\section*{Yield law for low valley splittings}

\subsection*{1. Premises and conventions}

Consider an electron in the lowest orbital of a silicon quantum dot, with two valley states $|+\rangle$ and $|-\rangle$. The derivation rests on three premises.

\begin{enumerate}
\item The valley states are orthonormal and have the same diagonal energy $E_0$. They are coupled by one complex matrix element $\Delta=\langle +|H|-\rangle$. Other orbitals and the coupling of spin to valley are left out.
\item Over a population of dots, $\Delta$ is a circular complex Gaussian variable with mean $\Delta_0$. This means that the real and imaginary parts of $\Delta-\Delta_0$ are independent normal variables with zero mean and equal variance.
\item The width $s>0$ is defined by the total variance,
\begin{equation}
s^2=\left\langle|\Delta-\Delta_0|^2\right\rangle .
\label{eq:var}
\end{equation}
\end{enumerate}

The valley splitting $E_v$ is the difference between the two energies. A dot fails if $E_v<\varepsilon$, where $\varepsilon$ is a chosen threshold energy. The goal is the failure probability $P(\varepsilon)=P(E_v<\varepsilon)$. The symbol $\mathrm{e}$ denotes the base of natural logarithms.

\subsection*{2. From the coupling to the splitting}

\textbf{Predict.} Is the splitting $|\Delta|$ or $2|\Delta|$? Write down the two-by-two matrix before reading on.

In the basis $(|+\rangle,|-\rangle)$ the Hamiltonian is
\begin{equation}
H=\begin{pmatrix}E_0&\Delta\\ \Delta^*&E_0\end{pmatrix}.
\end{equation}
Its eigenvalues $E$ satisfy $(E_0-E)^2-|\Delta|^2=0$, so $E=E_0\pm|\Delta|$. The difference is
\begin{equation}
E_v=2|\Delta| .
\label{eq:split}
\end{equation}
The phase of $\Delta$ drops out of the splitting. The failure condition $E_v<\varepsilon$ is therefore the same as $|\Delta|<\varepsilon/2$: the coupling lies inside a disk of radius $\varepsilon/2$ around the origin of the complex plane.

\subsection*{3. The density in the complex plane}

\textbf{Predict.} If the total variance is $s^2$, what is the variance of the real part alone?

Write $\Delta-\Delta_0=x+\mathrm{i}y$ and let each part have variance $\sigma^2$. Then
\begin{equation}
s^2=\langle x^2\rangle+\langle y^2\rangle=2\sigma^2,
\qquad \sigma^2=\frac{s^2}{2}.
\end{equation}
Because $x$ and $y$ are independent, their joint density is the product of two normal densities:
\begin{equation}
p(\Delta)=\frac{1}{2\pi\sigma^2}\,
\mathrm{e}^{-(x^2+y^2)/(2\sigma^2)}
=\frac{1}{\pi s^2}\,
\mathrm{e}^{-|\Delta-\Delta_0|^2/s^2}.
\label{eq:plane}
\end{equation}
This is a probability per unit area of the complex plane. The failure probability is its integral over the disk:
\begin{equation}
P(\varepsilon)=\int_{|\Delta|<\varepsilon/2}p(\Delta)\,d^2\Delta .
\label{eq:disk}
\end{equation}

\textbf{Predict.} For a very small disk, how should $P$ scale with $\varepsilon$? Use the disk's area and the density at its centre.

The area is $\pi\varepsilon^2/4$ and the density at the origin is $\mathrm{e}^{-|\Delta_0|^2/s^2}/(\pi s^2)$. Their product suggests
\begin{equation}
P(\varepsilon)\approx\frac{\varepsilon^2}{4s^2}\,
\mathrm{e}^{-|\Delta_0|^2/s^2}.
\label{eq:guess}
\end{equation}
The next sections obtain the full distribution, prove this estimate and find the condition under which it holds.

\subsection*{4. The full distribution of the splitting}

Set $\Delta=r\,\mathrm{e}^{\mathrm{i}\varphi}$ and $\Delta_0=|\Delta_0|\,\mathrm{e}^{\mathrm{i}\varphi_0}$. The squared distance in the exponent becomes
\begin{equation}
|\Delta-\Delta_0|^2=r^2+|\Delta_0|^2-2r|\Delta_0|\cos(\varphi-\varphi_0),
\end{equation}
and the area element is $r\,dr\,d\varphi$. The density of $r=|\Delta|$ follows by integration over the angle:
\begin{equation}
p_r(r)=\frac{r}{\pi s^2}\,
\mathrm{e}^{-(r^2+|\Delta_0|^2)/s^2}
\int_0^{2\pi}\mathrm{e}^{a\cos(\varphi-\varphi_0)}\,d\varphi,
\qquad a=\frac{2r|\Delta_0|}{s^2}.
\label{eq:angle}
\end{equation}

\textbf{Predict.} Can the result depend on $\varphi_0$? Look at the range of the angular integral.

The integrand has period $2\pi$ and the integral covers one full period, so $\varphi_0$ can be set to zero. Expand the exponential in powers of $a\cos\varphi$. The series converges uniformly on the interval, so it may be integrated term by term. Odd powers of the cosine integrate to zero, and even powers give
\begin{equation}
\int_0^{2\pi}\cos^{2k}\varphi\,d\varphi
=2\pi\,\frac{(2k)!}{4^k(k!)^2}.
\end{equation}
The factor $(2k)!$ cancels against the denominator of the exponential series. What remains is
\begin{equation}
\int_0^{2\pi}\mathrm{e}^{a\cos\varphi}\,d\varphi
=2\pi\sum_{k=0}^{\infty}\frac{(a/2)^{2k}}{(k!)^2}
=2\pi I_0(a),
\label{eq:bessel}
\end{equation}
where $I_0$ is the modified Bessel function of order zero. Hence
\begin{equation}
p_r(r)=\frac{2r}{s^2}\,
\mathrm{e}^{-(r^2+|\Delta_0|^2)/s^2}\,
I_0\!\left(\frac{2r|\Delta_0|}{s^2}\right).
\end{equation}

\textbf{Predict.} To pass from $r$ to $E_v=2r$, is it enough to replace $r$ by $E_v/2$?

The density also acquires the factor $dr/dE_v=1/2$, since probability in corresponding intervals must agree. The density of the splitting is
\begin{equation}
f(E_v)=\frac{E_v}{2s^2}\,
\exp\!\left(-\frac{E_v^2/4+|\Delta_0|^2}{s^2}\right)
I_0\!\left(\frac{E_v|\Delta_0|}{s^2}\right),
\qquad E_v\ge0 .
\label{eq:rice}
\end{equation}
This is a Rice distribution. In its standard notation, the noncentrality parameter is $2|\Delta_0|$ and the scale parameter is $\sqrt2\,s$.

\subsection*{5. The low tail}

Two dimensionless numbers organise the calculation:
\begin{equation}
u=\frac{\varepsilon^2}{4s^2},\qquad
\delta=\frac{|\Delta_0|^2}{s^2}.
\end{equation}
Integrate \eqref{eq:rice} from zero to $\varepsilon$ and substitute $t=E_v^2/(4s^2)$, for which $dt=E_v\,dE_v/(2s^2)$. The argument of the Bessel function becomes $2\sqrt{\delta t}$, so
\begin{equation}
P(\varepsilon)=\mathrm{e}^{-\delta}\int_0^u
\mathrm{e}^{-t}\,I_0\!\left(2\sqrt{\delta t}\right)dt .
\label{eq:full}
\end{equation}
No approximation has been made so far.

\textbf{Predict.} What is the integrand at $t=0$, and what does it give for a short interval?

From \eqref{eq:bessel}, $I_0(2\sqrt{\delta t})=1+\delta t+O(t^2)$ at fixed $\delta$. Multiplication by $\mathrm{e}^{-t}=1-t+O(t^2)$ gives $1+(\delta-1)t+O(t^2)$. Integration then yields
\begin{equation}
P(\varepsilon)=\mathrm{e}^{-\delta}
\left[u+\frac{\delta-1}{2}\,u^2+O(u^3)\right].
\label{eq:second}
\end{equation}
The first term, in the original variables, is the yield law
\begin{equation}
\boxed{\;P(E_v<\varepsilon)\simeq
\frac{\varepsilon^2}{4s^2}\,
\mathrm{e}^{-|\Delta_0|^2/s^2}
\qquad(\varepsilon\to0)\;}
\label{eq:law}
\end{equation}
which confirms \eqref{eq:guess}. Halving the threshold divides this leading probability by four. The power two comes from the two dimensions of the complex plane: a small splitting requires both the real and the imaginary part of $\Delta$ to be small.

\subsection*{6. How small must the threshold be?}

\textbf{Predict.} Is $\varepsilon\ll 2s$ sufficient when $|\Delta_0|$ is much larger than $s$? The second term of \eqref{eq:second} gives a hint.

Bounds on the integrand settle the question. Every term of the series for $I_0$ is nonnegative and the first is 1. Also $(k!)^2\ge k!$. Therefore
\begin{equation}
1\le I_0\!\left(2\sqrt{\delta t}\right)
=\sum_{k=0}^{\infty}\frac{(\delta t)^k}{(k!)^2}
\le\sum_{k=0}^{\infty}\frac{(\delta t)^k}{k!}
=\mathrm{e}^{\delta t}.
\end{equation}
Insertion into \eqref{eq:full} gives, for $\delta\ne1$,
\begin{equation}
\mathrm{e}^{-\delta}\left(1-\mathrm{e}^{-u}\right)
\le P(\varepsilon)\le
\mathrm{e}^{-\delta}\,
\frac{\mathrm{e}^{(\delta-1)u}-1}{\delta-1}.
\label{eq:bounds}
\end{equation}
For $\delta=1$ the upper bound is its limit, $u\,\mathrm{e}^{-1}$.

Divide all sides by the leading term $u\,\mathrm{e}^{-\delta}$. The lower ratio tends to 1 when $u\to0$, and the upper ratio tends to 1 when $(\delta-1)u\to0$. Both limits are secured by $u\ll1$ and $\delta u\ll1$, or
\begin{equation}
\varepsilon\ll2s
\qquad\text{and}\qquad
\varepsilon|\Delta_0|\ll2s^2 .
\label{eq:valid}
\end{equation}
For $|\Delta_0|>s$ the second condition is the stricter one. It expresses that the Gaussian density must vary little across the disk, whose radius is $\varepsilon/2$.

The yield law separates from the full integral at a smaller threshold for $|\Delta_0|=3s$ than for $\Delta_0=0$, and for the larger mean coupling it then underestimates the failure probability. The curves show $P$ from \eqref{eq:full} and \eqref{eq:law} against $\varepsilon/(2s)$ on logarithmic axes, with $|\Delta_0|/s$ held at 0 and at 3.

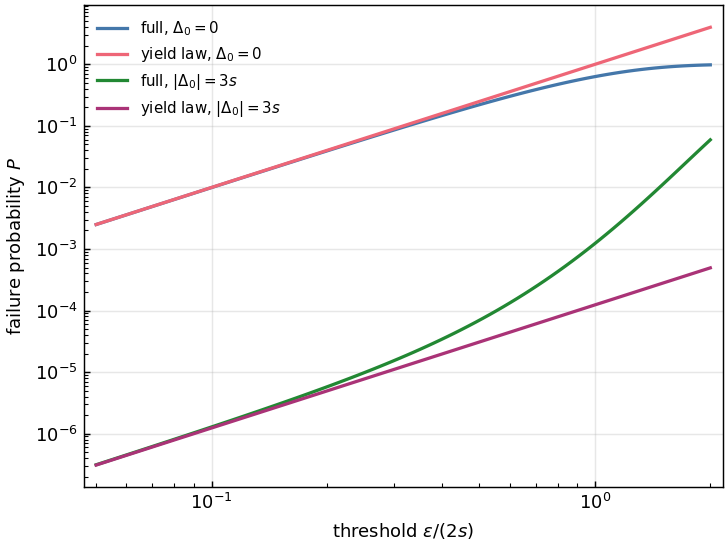

\subsection*{7. Zero mean coupling}

\textbf{Predict.} Set $\Delta_0=0$ in \eqref{eq:full}. Which function disappears?

Since $I_0(0)=1$, the integral is elementary:
\begin{equation}
P(\varepsilon)=\int_0^u\mathrm{e}^{-t}\,dt
=1-\exp\!\left(-\frac{\varepsilon^2}{4s^2}\right),
\qquad \Delta_0=0 .
\label{eq:rayleigh}
\end{equation}
This holds for every $\varepsilon\ge0$ and is a Rayleigh distribution. For a nonnegative variable, the mean is the integral of the probability of exceeding each value. Thus
\begin{equation}
\langle E_v\rangle=\int_0^\infty
\left[1-P(\varepsilon)\right]d\varepsilon
=\int_0^\infty\mathrm{e}^{-\varepsilon^2/(4s^2)}\,d\varepsilon
=\sqrt{\pi}\,s .
\label{eq:mean}
\end{equation}
The last step is the half-line Gaussian integral $\int_0^\infty\mathrm{e}^{-b\varepsilon^2}d\varepsilon=\tfrac12\sqrt{\pi/b}$ with $b=1/(4s^2)$.

\textbf{Predict.} Can the failure probability now be written without $s$?

Substitution of $s=\langle E_v\rangle/\sqrt\pi$ gives
\begin{equation}
P(\varepsilon)=1-\exp\!\left[-\frac{\pi}{4}
\left(\frac{\varepsilon}{\langle E_v\rangle}\right)^2\right],
\qquad \Delta_0=0 .
\end{equation}
In this case the mean splitting alone fixes the whole distribution. A large mean still leaves a nonzero failure probability for every $\varepsilon>0$. To reach a target failure probability $p$, with $0<p<1$, the width must be
\begin{equation}
s=\frac{\varepsilon}{2\sqrt{-\ln(1-p)}} .
\end{equation}

\subsection*{8. Does more disorder help or hurt?}

\textbf{Predict.} Hold $|\Delta_0|>0$ fixed and increase $s$. Does the low tail grow or shrink?

Two effects compete in \eqref{eq:law}. A wider Gaussian reaches the origin more easily, which raises the exponential factor. It also spreads its probability over a larger area, which lowers the factor $1/s^2$. Let $C(s)=\mathrm{e}^{-|\Delta_0|^2/s^2}/(4s^2)$ be the coefficient of $\varepsilon^2$. Its derivative is
\begin{equation}
\frac{dC}{ds}=\frac{|\Delta_0|^2-s^2}{2s^5}\,
\mathrm{e}^{-|\Delta_0|^2/s^2}.
\label{eq:slope}
\end{equation}
The coefficient rises for $s<|\Delta_0|$, falls for $s>|\Delta_0|$ and has its maximum at $s=|\Delta_0|$. The answer thus depends on which side of this point the population lies.

\subsection*{9. From one dot to an array}

Add one premise: the couplings of $N$ dots are independent and follow the same distribution. Each dot passes with probability $1-P$.

\textbf{Predict.} What is the probability that all $N$ dots pass?

Independence makes it a product:
\begin{equation}
Y_N=\left[1-P(\varepsilon)\right]^N\ge1-N\,P(\varepsilon).
\label{eq:array}
\end{equation}
The inequality is Bernoulli's, valid for integer $N\ge1$ and $0\le P\le1$. It shows that $P\ll1/N$ suffices for an array yield close to 1.

\subsection*{10. Illustration: a qubit at 20 GHz}

A spin qubit operates at $f=$ 20 GHz, with $hf$ equal to its Zeeman energy. A dot is rejected if its valley splitting lies below that energy, so the threshold is $\varepsilon=hf$. The model population has an assumed width $s=$ 0.15 meV and an assumed mean coupling $|\Delta_0|=$ 0.2 meV. All probabilities below belong to this model.

\textbf{Predict.} Which two dimensionless numbers are needed first?

They are $u$ and $\delta$. The threshold is $\varepsilon=$ 0.0827 meV, which gives $u=$ 0.0760 and $\delta=$ 1.78. The results for one dot are as follows.

\begin{center}
\begin{tabular}{ll}
Quantity & Failure probability\\
\hline
Lower bound, \eqref{eq:bounds} & 0.01237\\
Yield law, \eqref{eq:law} & 0.01285\\
Full integral, \eqref{eq:full} & 0.01322\\
Upper bound, \eqref{eq:bounds} & 0.01324\\
Same $s$ with $\Delta_0=0$, \eqref{eq:rayleigh} & 0.07320
\end{tabular}
\end{center}

The yield law differs from the full integral by 2.8 percent of the latter. At this width, the nonzero mean coupling lowers the failure probability relative to the zero-mean population. Here $s<|\Delta_0|$, so by \eqref{eq:slope} a smaller width at the same mean coupling would lower the leading tail further.

For an array of 10 independent dots, \eqref{eq:array} with the full integral gives a probability of 0.875 that every valley splitting is at least the Zeeman energy.